# Multiphonon relaxation in the strong-coupling limit

An electron leaves an upper level and the lattice takes up the energy. The aim is the rate of this radiationless transition when the two levels prefer very different lattice geometries. Wherever **Predict** appears, cover the lines below it and write down your answer first.

## 1. Premises and conventions

1. The initial state $i$ and the final state $f$ are two non-degenerate electronic states. They are coupled by a real constant $V$ that does not depend on the nuclear coordinates (Condon approximation).
2. The lattice modes $j$ are harmonic. They have the same frequencies in both states, and one effective frequency $\omega_j=\omega$ represents them all.
3. The equilibrium position of mode $j$ differs between the states by a dimensionless displacement $d_j$. With $a_j$ the lowering operator of mode $j$ in state $i$,

$$H_i=\varepsilon+\sum_j\hbar\omega\left(a_j^\dagger a_j+\tfrac12\right),\qquad H_f=\sum_j\hbar\omega\left[(a_j^\dagger+d_j)(a_j+d_j)+\tfrac12\right].$$

4. The vibrations in state $i$ are in thermal equilibrium at temperature $T$, and the rate is taken to second order in $V$ (Fermi's golden rule).
5. The rate is averaged over an ensemble of centres. Their gaps $\varepsilon$ are spread uniformly over one quantum, from $\Delta E-\hbar\omega/2$ to $\Delta E+\hbar\omega/2$, and $\Delta E=p\hbar\omega$ with $p$ a non-negative integer.

The gap is positive when $i$ lies above $f$. The Huang–Rhys factors and the reorganisation energy are

$$S_j=d_j^2,\qquad S=\sum_jS_j,\qquad E_M=\sum_jS_j\hbar\omega_j=S\hbar\omega .$$

$E_M$ is the energy of the final potential surface at the initial equilibrium geometry, measured from the minimum of the final surface. The mean number of quanta per mode is $n=1/(e^{\hbar\omega/k_BT}-1)$, so that $2n+1=\coth(\hbar\omega/2k_BT)$.

## 2. From the golden rule to a line weight

Let $W_q$ be the thermally weighted sum of squared vibrational overlaps for all transitions in which the total number of quanta rises by $q$. Energy conservation requires $\varepsilon=q\hbar\omega$, so a centre with gap $\varepsilon$ has

$$k(\varepsilon)=\frac{2\pi V^2}{\hbar}\sum_qW_q\,\delta(\varepsilon-q\hbar\omega).$$

**Predict.** What does the average over premise 5 do to this comb of delta functions?

The averaging window has width $\hbar\omega$ and is centred on $p\hbar\omega$. It contains the single line $q=p$, and the uniform distribution has density $1/\hbar\omega$. Therefore

$$k=\frac{2\pi V^2}{\hbar}\,\frac{W_p}{\hbar\omega}.\tag{1}$$

The task is now to find $W_p$.

## 3. The generating function

Define $g(\theta)=\sum_qW_qe^{-iq\theta}$. Its Fourier coefficients return the weights:

$$W_p=\frac1{2\pi}\int_{-\pi}^{\pi}e^{ip\theta}g(\theta)\,d\theta.\tag{2}$$

Take one mode and drop its index. The operator $D=e^{d(a^\dagger-a)}$ obeys $D^\dagger aD=a+d$. The final vibrational states are therefore $D^\dagger|w\rangle$, and the overlap with an initial state $|v\rangle$ is $\langle w|D|v\rangle$. With $N=a^\dagger a$ and thermal probabilities $P_v$,

$$g(\theta)=\sum_{v,w}P_v\,|\langle w|D|v\rangle|^2e^{-i(w-v)\theta}=\left\langle e^{iN\theta}D^\dagger e^{-iN\theta}D\right\rangle .$$

**Predict.** What do the two outer phase factors do to $D^\dagger$?

They rotate the operators, $a^\dagger\to a^\dagger e^{i\theta}$ and $a\to ae^{-i\theta}$. The average is thus $\langle e^Ae^B\rangle$ with

$$A=-d\left(a^\dagger e^{i\theta}-ae^{-i\theta}\right),\qquad B=d(a^\dagger-a).$$

The commutator is a number:

$$[A,B]=-d^2e^{i\theta}+d^2e^{-i\theta}=-2id^2\sin\theta .$$

Hence $e^Ae^B=e^{A+B}e^{[A,B]/2}$, and the second factor is $e^{-id^2\sin\theta}$. The sum in the first factor is

$$A+B=\beta a^\dagger-\beta^*a,\qquad \beta=d(1-e^{i\theta}),\qquad|\beta|^2=2d^2(1-\cos\theta).$$

For a harmonic oscillator in thermal equilibrium, Bloch's theorem gives $\langle e^L\rangle=e^{\langle L^2\rangle/2}$ for every $L$ linear in $a$ and $a^\dagger$. Here $\langle L^2\rangle=-|\beta|^2(2n+1)$, which yields

$$\left\langle e^{A+B}\right\rangle=e^{-d^2(2n+1)(1-\cos\theta)}.$$

The modes are independent, so their generating functions multiply and their exponents add:

$$g(\theta)=\exp\left[-iS\sin\theta-s^2(1-\cos\theta)\right],\qquad s^2=S(2n+1)=S\coth\frac{\hbar\omega}{2k_BT}.\tag{3}$$

**Checkpoint.** Expand the exponent to second order in $\theta$. The linear term is $-iS\theta$ and the quadratic term is $-s^2\theta^2/2$. The number of quanta created thus has mean $S$ and variance $s^2$. Heating widens the distribution and leaves its mean unchanged.

## 4. The strong-coupling limit

Insert (3) into (2), and measure the distance of the gap from the mean in units of the width:

$$z=\frac{p-S}{s}.$$

The limit is $S\to\infty$ at fixed $\hbar\omega/k_BT$, with $p$ following $S$ so that $z$ tends to a finite value. This second condition matters as much as the first.

**Predict.** Which range of $\theta$ survives in the integral when $s$ is large?

The modulus of the integrand is $e^{-s^2(1-\cos\theta)}$, which falls off over a range of order $1/s$. This suggests the substitution $\theta=u/s$:

$$sW_p=\frac1{2\pi}\int_{-\pi s}^{\pi s}\exp\left\{izu+iS\left[\frac us-\sin\frac us\right]-s^2\left[1-\cos\frac us\right]\right\}du .$$

Treat the last two terms of the exponent one at a time.

- Since $|x-\sin x|\le|x|^3/6$ and $S\le s^2$, the modulus of the middle term is at most $|u|^3/(6s)$. It tends to zero at every fixed $u$.
- The last term tends to $-u^2/2$ at every fixed $u$.

It remains to show that the limit may be taken under the integral. For $|\theta|\le\pi$ one has $|\sin(\theta/2)|\ge|\theta|/\pi$, so

$$1-\cos\theta=2\sin^2\frac\theta2\ge\frac{2\theta^2}{\pi^2}.$$

The integrand is bounded by $e^{-2u^2/\pi^2}$, which is integrable and independent of $s$. Dominated convergence then permits the exchange:

$$sW_p\;\to\;\frac1{2\pi}\int_{-\infty}^{\infty}e^{izu-u^2/2}\,du=\frac{e^{-z^2/2}}{\sqrt{2\pi}} .$$

For large $S$ this means

$$W_p\simeq\frac1{s\sqrt{2\pi}}\exp\left[-\frac{(p-S)^2}{2s^2}\right].\tag{4}$$

The expansion about $\theta=0$ is the short-time expansion, because $\theta=\omega t$ when the golden rule is written as a time integral.

## 5. The effective temperature

Put (4) into (1):

$$k\simeq\frac{V^2}{\hbar}\,\frac{\sqrt{2\pi}}{\hbar\omega\,s}\exp\left[-\frac{(\Delta E-E_M)^2}{2(\hbar\omega)^2s^2}\right].$$

**Predict.** Which energy must replace $k_BT$ if the variance is to be written as $(\hbar\omega)^2s^2=2E_Mk_BT^*$?

From (3), $(\hbar\omega)^2s^2=E_M\hbar\omega\coth(\hbar\omega/2k_BT)$. Comparison gives

$$k_BT^*=\frac{\hbar\omega}2\coth\frac{\hbar\omega}{2k_BT},\tag{5}$$

and the rate takes the Englman–Jortner strong-coupling form

$$\boxed{\,k\simeq\frac{V^2}{\hbar}\sqrt{\frac{\pi}{E_Mk_BT^*}}\exp\left[-\frac{(\Delta E-E_M)^2}{4E_Mk_BT^*}\right]\,}\tag{6}$$

The energy $k_BT^*$ is the mean energy of one oscillator of frequency $\omega$, zero-point energy included.

## 6. Two temperature limits

**Hot lattice.** Let $x=\hbar\omega/2k_BT$. Then $k_BT^*=k_BT\,x\coth x$, and $x\coth x\to1$ as $x\to0$. Equation (6) becomes

$$k\simeq\frac{V^2}{\hbar}\sqrt{\frac{\pi}{E_Mk_BT}}\;e^{-E_A/k_BT},\qquad E_A=\frac{(\Delta E-E_M)^2}{4E_M}.\tag{7}$$

**Predict.** What does $E_A$ mean on a diagram of the two potential surfaces?

Follow the straight line that joins the two minima, with $y=0$ at the initial and $y=1$ at the final minimum. The surfaces are

$$U_i=\Delta E+E_My^2,\qquad U_f=E_M(1-y)^2 .$$

They cross at $y=(E_M-\Delta E)/(2E_M)$. The crossing lies $E_My^2=E_A$ above the initial minimum, so $E_A$ is the height of the crossing point.

The law (7) is of Arrhenius type with a prefactor proportional to $T^{-1/2}$. The quantity $\ln(k\sqrt T)$ is linear in $1/T$. The local slope of $\ln k$ itself gives a slightly different energy:

$$-\frac{d\ln k}{d(1/k_BT)}=E_A-\frac{k_BT}2 .$$

**Cold lattice.** As $T\to0$, $\coth x\to1$ and $k_BT^*\to\hbar\omega/2$. The rate (6) tends to a constant:

$$k_0\simeq\frac{V^2}{\hbar}\sqrt{\frac{2\pi}{E_M\hbar\omega}}\exp\left[-\frac{(\Delta E-E_M)^2}{2E_M\hbar\omega}\right].\tag{8}$$

Zero-point motion has taken the place of thermal motion.

**Predict.** Does heating raise the rate (6) for every gap?

Differentiate at fixed $E_M$ and $\Delta E$:

$$\frac{d\ln k}{d(k_BT^*)}=\frac{E_A}{(k_BT^*)^2}-\frac1{2k_BT^*}.$$

Heating raises $k$ while $k_BT^*<2E_A$ and lowers it beyond that point. If $\Delta E=E_M$, the barrier vanishes and heating lowers the rate at all temperatures.

## 7. A check on the far wings

The condition that $z$ stays finite can be tested for a given centre. Keep the first term dropped from the exponent, $iS\theta^3/6$, and evaluate it at the stationary point of the retained exponent $i(p-S)\theta-s^2\theta^2/2$. That point is $\theta_0=i(p-S)/s^2$, which gives

$$c_3=\frac{S(p-S)^3}{6s^6}=\frac{S\,z^3}{6s^3}.\tag{9}$$

It vanishes in the limit of section 4. At fixed $S$ and $p\ne S$, however, its modulus grows on cooling, because $s$ shrinks.

The weight is also available without the Gaussian step. Write the exponent of (3) as $S(n+1)e^{-i\theta}+Sne^{i\theta}-S(2n+1)$, expand both exponentials and collect the terms in $e^{-ip\theta}$:

$$W_p=e^{-S(2n+1)}\sum_{m=0}^{\infty}\frac{[S(n+1)]^{p+m}(Sn)^m}{(p+m)!\,m!}=e^{-S(2n+1)}\left(\frac{n+1}n\right)^{p/2}I_p\left(2S\sqrt{n(n+1)}\right).\tag{10}$$

Here $I_p$ is the modified Bessel function, and the last form holds for $n>0$. Equations (1) and (10) give the full rate of the model at any $S$.

## 8. Numerical illustration: a model DX centre in AlGaAs

Consider a model of a DX centre in AlGaAs in which one electron passes from an extended donor level to a compact level with a displaced equilibrium geometry. All parameters are assumed: a phonon quantum $\hbar\omega$ of 10 meV, a Huang–Rhys factor $S$ of 80, a gap of $p=$ 20 quanta and a coupling $V$ of 1 meV. The results belong to this model.

The energies follow at once:

- reorganisation energy $E_M=S\hbar\omega$: 0.800 eV
- gap $\Delta E=p\hbar\omega$: 0.200 eV
- barrier $E_A$ from (7): 112 meV

**Predict.** Since $S$ is the same at every temperature, will (6) be equally good at 300 K and at 10 K?

| $T$ (K) | $k_BT^*$ (meV) | $k$ from (6) (s⁻¹) | $k$ from (1) and (10) (s⁻¹) | ratio of (6) to full rate | $c_3$ |
|---|---|---|---|---|---|
| 300 | 26.2 | 2.53 × 10⁸ | 2.47 × 10⁸ | 1.02 | −0.0392 |
| 200 | 17.7 | 3.95 × 10⁷ | 3.62 × 10⁷ | 1.09 | −0.126 |
| 10 | 5.00 | 7.21 | 8.18 × 10⁻⁴ | 8810 | −5.62 |

At 300 K the gap lies 2.93 widths from the mean, and (6) agrees with the full rate to 2.4 percent. At 10 K the same gap lies 6.71 widths away, and (6) overestimates the rate by the factor in the table. A large $S$ alone therefore does not secure the Gaussian formula: the gap must also lie close enough to $E_M$ on the scale of the width $\hbar\omega s$.

The Gaussian step, which replaces the line weight (10) by (4), is tested here by plotting the rate (6) and the full rate against temperature, with $\hbar\omega=$ 10 meV, $S=$ 80, $p=$ 20 and $V=$ 1 meV held fixed. The curves nearly coincide at 300 K and separate on cooling. Both level off at the cold end, but (6) does so far above the full rate.

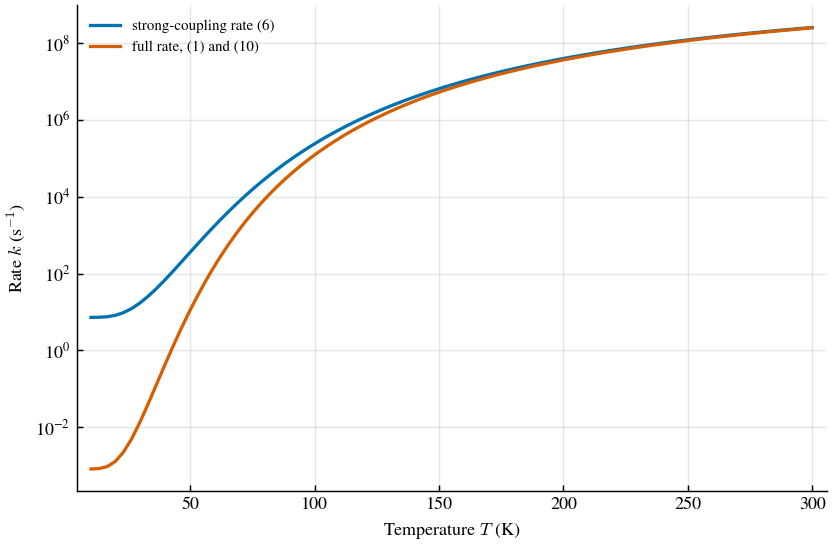

For this model centre at 300 K, the strong-coupling rate is 2.53 × 10⁸ s⁻¹, which corresponds to a lifetime $1/k$ of 3.95 ns.